## Office hours: which pull bends the resist line more?

**Student:** Water fills the space between two resist lines, and the Laplace pressure bends them together. Why should I count a separate force at the contact line?

**Lecturer:** Because a force balance on the water contains one. Here are the premises.

- A straight, long resist line has height $H$ and width $w$, and is clamped at its base. Every force below is per unit length along the line.
- The space on one side, of width $S$, is filled with water up to the top edges of its two vertical sidewalls. The space on the other side holds gas at pressure $p_0$.
- The water meets both sidewalls at the contact angle $\theta$, measured through the water, with $0<\theta<\pi/2$. Its surface tension is $\gamma$.
- The water is at rest, its weight is left out, and $H>S/2$.
- The line is a linear elastic beam that bends with small slopes and without shear deformation. The loads are those of the undeflected shape.

Height $z$ runs up from the base. Sideways forces and deflections are positive toward the filled space. I compare the sideways loads. Forces tangential to the sidewall are a separate load, and since deflections add in a linear beam, leaving them out changes neither of the two I compare.

### The pressure

**Student:** Start with the pressure, then. Where does it come from?

**Lecturer:** From the vertical balance of the meniscus. At each wall the interface makes the angle $\theta$ with the downward direction, so the wall end holds it up with $\gamma\cos\theta$. The gas presses down with $p_0S$ and the water, at pressure $p_\ell$, presses up with $p_\ell S$:

$$2\gamma\cos\theta+p_\ell S-p_0S=0 .$$

The pressure deficit in the water is therefore

$$\Delta p=p_0-p_\ell=\frac{2\gamma\cos\theta}{S}.$$

With the weight left out, $\Delta p$ is the same at every height. Gas pushes on one face of the line with $p_0$ and water on the other with $p_\ell$, so the line carries a uniform sideways load $\Delta p$ per unit area, directed toward the water.

### The contact line

**Student:** That deficit was made by surface tension. If you now add a surface-tension force, you count the same thing twice.

**Lecturer:** Let's test that with a balance that doesn't assume any force at the contact line. Cut the water along the vertical midplane of the space and keep the half that touches our line.

Uniform $\Delta p$ means uniform curvature, so the meniscus is a circular arc of radius $R=\gamma/\Delta p=S/(2\cos\theta)$. At the wall its tangent is inclined by $\pi/2-\theta$ to the horizontal. The middle of the arc thus lies below its ends by

$$h=R\left[1-\cos\left(\tfrac{\pi}{2}-\theta\right)\right]=R(1-\sin\theta)=\frac{S(1-\sin\theta)}{2\cos\theta}.$$

Since $1-\sin\theta<\cos\theta$ in our range of angles, $h<S/2<H$, and the meniscus stays clear of the floor.

Now measure all pressures from $p_0$. Across the cut, the other half of the water pulls on ours in two ways:

1. The interface is horizontal at the midplane, so it pulls sideways with the full $\gamma$.
2. The water below it, of height $H-h$, has pressure $-\Delta p$ and so pulls with $\Delta p\,(H-h)$.

The gas above contributes nothing on this pressure scale, and the floor exerts no sideways force on water at rest. Our half is in equilibrium, so it hands the whole pull on to the line:

$$F=\gamma+\Delta p\,(H-h).$$

Insert $\Delta p\,h=(\gamma/R)\,R(1-\sin\theta)=\gamma(1-\sin\theta)$:

$$F=\Delta p\,H+\gamma\sin\theta .$$

**Student:** So the pressure on the wall gives $\Delta p\,H$, and there is still $\gamma\sin\theta$ left over.

**Lecturer:** Yes. The pressure acts on the whole wetted wall and accounts for the first term completely. The remainder has to act where the interface touches the wall, which is at $z=H$. It is a tip force

$$f=\gamma\sin\theta,$$

and its positive sign says that it pulls toward the water, as the pressure load does. Nothing has been counted twice.

### From forces to deflections

**Student:** Then I can just compare the forces. Their ratio is

$$\frac{f}{\Delta p\,H}=\frac{\gamma\sin\theta}{2\gamma\cos\theta\,H/S}=\frac{S}{2H}\tan\theta .$$

**Lecturer:** That compares forces, but we want tip deflections, and a force at the tip has a longer lever arm than one spread over the height. We need the beam equation.

Let $u(z)$ be the sideways deflection and $M(z)$ the bending moment per unit length of line. For small slopes,

$$B\,u''(z)=M(z),\qquad B=E'\int_{-w/2}^{w/2}x^2\,dx=\frac{E'w^3}{12}.$$

Here $x$ is measured from the middle of the line's width, and $E'$ is the plane-strain modulus, because a long line can't strain along its length. The clamp sets $u(0)=u'(0)=0$.

**Student:** Do I have to integrate twice for each load?

**Lecturer:** One integration by parts does it for both:

$$\int_0^H(H-z)\,u''\,dz=\Big[(H-z)u'\Big]_0^H+\int_0^H u'\,dz=u(H).$$

The bracket vanishes at the top because $H-z=0$, and at the base because $u'(0)=0$. Hence

$$u(H)=\frac1B\int_0^H(H-z)\,M(z)\,dz .$$

**Pressure load.** The moment at height $z$ comes from all the load above it:

$$M_p(z)=\int_z^H\Delta p\,(s-z)\,ds=\frac{\Delta p\,(H-z)^2}{2}.$$

The tip deflection is

$$u_p=\frac{\Delta p}{2B}\int_0^H(H-z)^3\,dz=\frac{\Delta p\,H^4}{8B}.$$

**Tip force.** Here the lever arm is $H-z$, so $M_c(z)=f\,(H-z)$ and

$$u_c=\frac{f}{B}\int_0^H(H-z)^2\,dz=\frac{f\,H^3}{3B}.$$

**Student:** For equal total force, then, the tip force deflects the line $\frac{1/3}{1/8}=\frac83$ times as far.

**Lecturer:** And that is the factor your force ratio lacked:

$$\frac{u_c}{u_p}=\frac83\,\frac{f}{\Delta p\,H}=\frac83\cdot\frac{S}{2H}\tan\theta,$$

$$\boxed{\frac{u_c}{u_p}=\frac{4S}{3H}\tan\theta}$$

**Student:** The surface tension is gone. So is the stiffness.

**Lecturer:** Both loads are proportional to $\gamma$, and both deflections to $1/B$. The ratio therefore depends on the shape of the space and the contact angle, but not on $\gamma$, $E'$ or $w$.

**Student:** But a contact angle close to $\pi/2$ is supposed to remove the capillary load. The cosine goes to zero.

**Lecturer:** It removes the pressure load. As $\theta\to\pi/2$ from below, $\Delta p\to0$ while $f\to\gamma$, so the ratio grows without bound and a finite tip deflection $\gamma H^3/(3B)$ remains. The two deflections are equal at

$$\tan\theta_*=\frac{3H}{4S},$$

and above $\theta_*$ the contact line bends the line more than the pressure does.

### Numbers for a model line

**Student:** Let me try it with a contact angle of 80°.

**Lecturer:** Take a model line with these values:

| Quantity | Value | Status |
|---|---|---|
| contact angle $\theta$ | 80° | given |
| space $S$ | 20 nm | given |
| height $H$ | 60 nm | given |
| width $w$ | 20 nm | given |
| surface tension $\gamma$ | 0.07 N/m | assumed |
| plane-strain modulus $E'$ | 5 GPa | assumed |

**Student:** The pressure deficit is $\Delta p=2\gamma\cos\theta/S=$ 1.22 MPa, and the tip force is $f=\gamma\sin\theta=$ 0.0689 N/m. The deflections are

- from the pressure, $u_p=\Delta p\,H^4/(8B)=$ 0.591 nm;
- from the contact line, $u_c=f\,H^3/(3B)=$ 1.49 nm.

Their ratio is 2.52.

**Lecturer:** The boxed formula gives $\frac{4S}{3H}\tan\theta=$ 2.52 directly, without the two assumed values. Is the slope small, as the beam equation requires?

**Student:** Integrating $M/B$ from the clamp to the tip gives the slope there:

$$u'(H)=\frac{\Delta p\,H^3}{6B}+\frac{f\,H^2}{2B}.$$

That is 0.0504, and its square is below one hundredth.

**Lecturer:** Then compare your angle with the crossover. For this $H$ and $S$, $\theta_*=$ 66.0 degrees. Your contact angle lies above it, so in this model the contact-line pull causes the larger deflection. A calculation with the Laplace pressure alone would give 0.591 nm, whereas the two sideways loads together give $u_p+u_c=$ 2.08 nm.

The tip deflection from each sideways load, and their sum, is plotted against the contact angle, with $H=$ 60 nm, $S=$ 20 nm, $w=$ 20 nm, $\gamma=$ 0.07 N/m and $E'=$ 5 GPa held fixed. The pressure part falls to zero as $\theta\to\pi/2$, while the contact-line part rises and overtakes it at $\theta_*$. The sum therefore stays finite, and close to $\pi/2$ nearly all of it comes from the contact line.

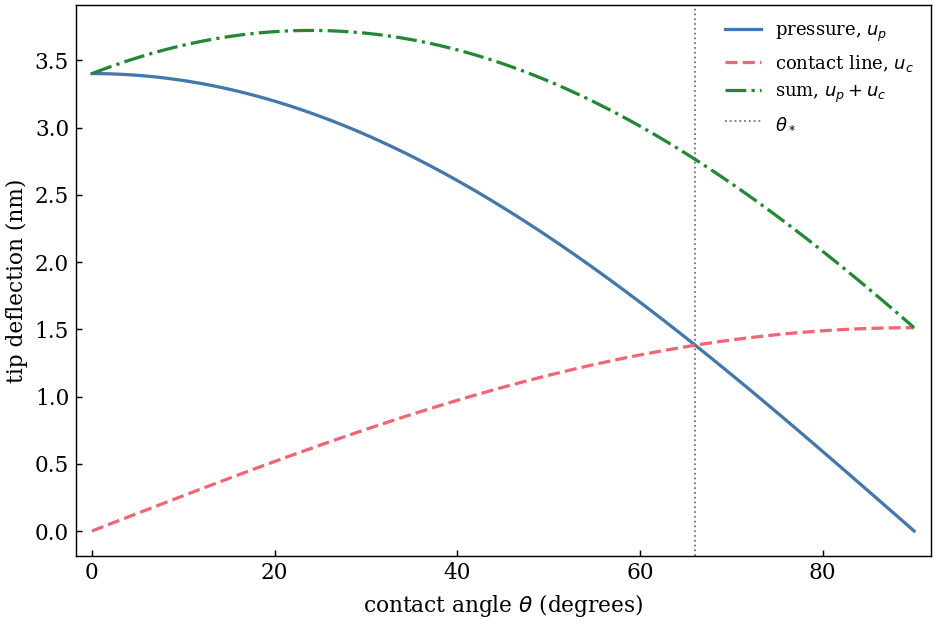

